# Three ways to name a longitudinal mode

You have fitted an infrared spectrum, and a second mode lies inside the reststrahlen band of a strong one. The permittivity has two zeros, which are the two longitudinal frequencies. Which of them should carry the second mode's name? I'll compare three conventions: follow the zero that starts at that mode, name the zero that holds most of it, or give no name and quote the mixture.

The model has two undamped oscillators with rough sapphire values, for a field perpendicular to the optic axis. The strong mode stays at 570 cm⁻¹ with strength 3.0, and $\varepsilon_\infty=3.1$. The second mode has transverse frequency $\omega_w$ and strength $S_w$. Sapphire's own weak mode is near 635 cm⁻¹, with $S_w$ about 0.3; the other positions and strengths are variations on the model.

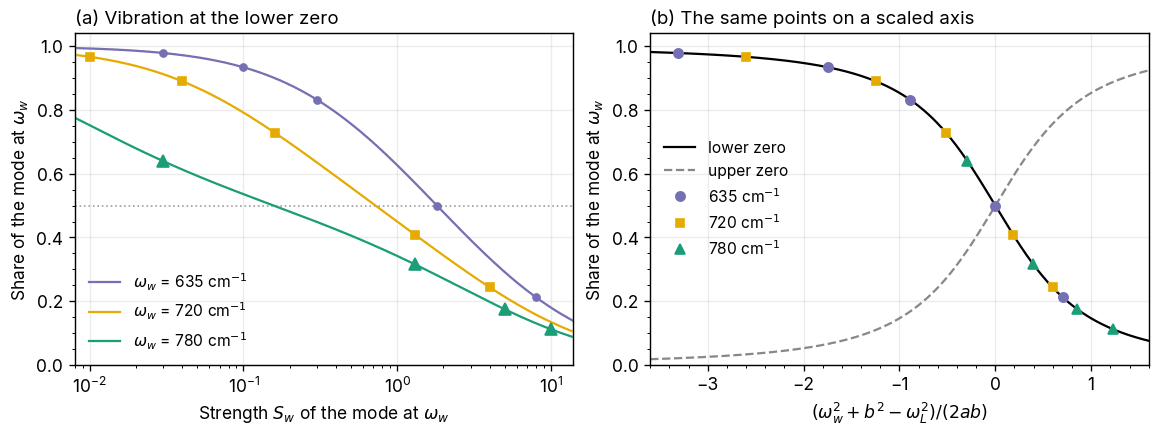

## Two conventions, one crossing

The vertical axis is the second mode's share of the kinetic energy in a longitudinal vibration. On the left, every curve belongs to the lower zero. As $S_w$ goes to zero, this is the zero that merges with $\omega_w$.

The first convention, continuity, therefore keeps the name on the lower zero all the way across the panel. It is the best choice for a series of samples or temperatures in which the strength drifts, because the name never jumps. The price is at the right edge: follow any of the three curves there and see how little of the mode is left under its own name.

The second convention is majority, and the right panel shows it best. Continuity stays on the solid line. Majority takes whichever line is higher, so it changes from solid to dashed where they cross. It is the best choice when you ask which vibration actually moves, for example when you compare eigenvectors from a lattice-dynamics calculation.

The horizontal axis there is the detuning divided by twice the coupling. I write $a^2$ and $b^2$ for the strengths of the strong and the second mode, each multiplied by its squared transverse frequency and divided by $\varepsilon_\infty$. The strong mode alone would have its longitudinal frequency at $\omega_L=799.6$ cm⁻¹. The crossing is then at

$$\omega_w^2+b^2=\omega_L^2 .$$

To the left of it the two conventions agree. Find the violet circle at $S_w=0.3$ in the left panel, then the circle at the same height on the right. That is the sapphire-like case, and you can use either convention without a footnote.

## Where a majority is worth little

Now go back to the left panel and compare how the violet and green curves pass through the dotted line. Suppose that we call a vote contested when the share is between 0.4 and 0.6. The green curve enters that zone near $S_w=0.05$ and leaves it near 0.5, so it is contested over about a factor of ten in strength. Do the same for violet: you'll find less than half a decade.

The reason is the distance to the upper edge of the band. At equal shares $b^2=\omega_L^2-\omega_w^2$, and there the scaled detuning changes by $b/2a$ for each unit of $\ln S_w$. The slopes at the dotted line should therefore have the ratio

$$\sqrt{\frac{799.6^2-635^2}{799.6^2-780^2}}\approx 2.8 ,$$

with violet the steeper. You can check that with a ruler.

For a fit, this means that near the band edge a modest error in $S_w$ can move the majority from one zero to the other, while the vibration itself has hardly changed. Here the third convention is best: report both frequencies and the share, and call the modes mixed. It costs you a short label, but it doesn't turn a change of a few hundredths into a change of identity.

Don't use the frequency gap to decide whether you are in this region. Take the violet circle on the dotted line. There $a^2=314\,400$ and $b^2=236\,100$ cm⁻², so the coupling is $ab\approx272\,500$ cm⁻². The squared zeros are $\omega_L^2\pm ab$, which puts them at about 606 and 955 cm⁻¹. The mixture is exactly even, with the two frequencies some 350 cm⁻¹ apart. The right panel brings the shares onto one curve; it doesn't do that for the frequencies. The upper value belongs to this two-mode model, since sapphire's other modes shift that zero considerably.

So my choice goes by position on the right-hand axis:

- **Well to the left of zero:** use either name.
- **Near zero:** quote the mixture.
- **Well to the right:** say which question you are asking. Continuity tells you where the vibration came from, and majority tells you where most of its motion is now.

All this assumes narrow lines. With damping, the zeros move to complex frequencies, and the real part of the permittivity may not cross zero near the weak mode at all. Before you name a zero in measured data, compare its distance from $\omega_w$ with the linewidth.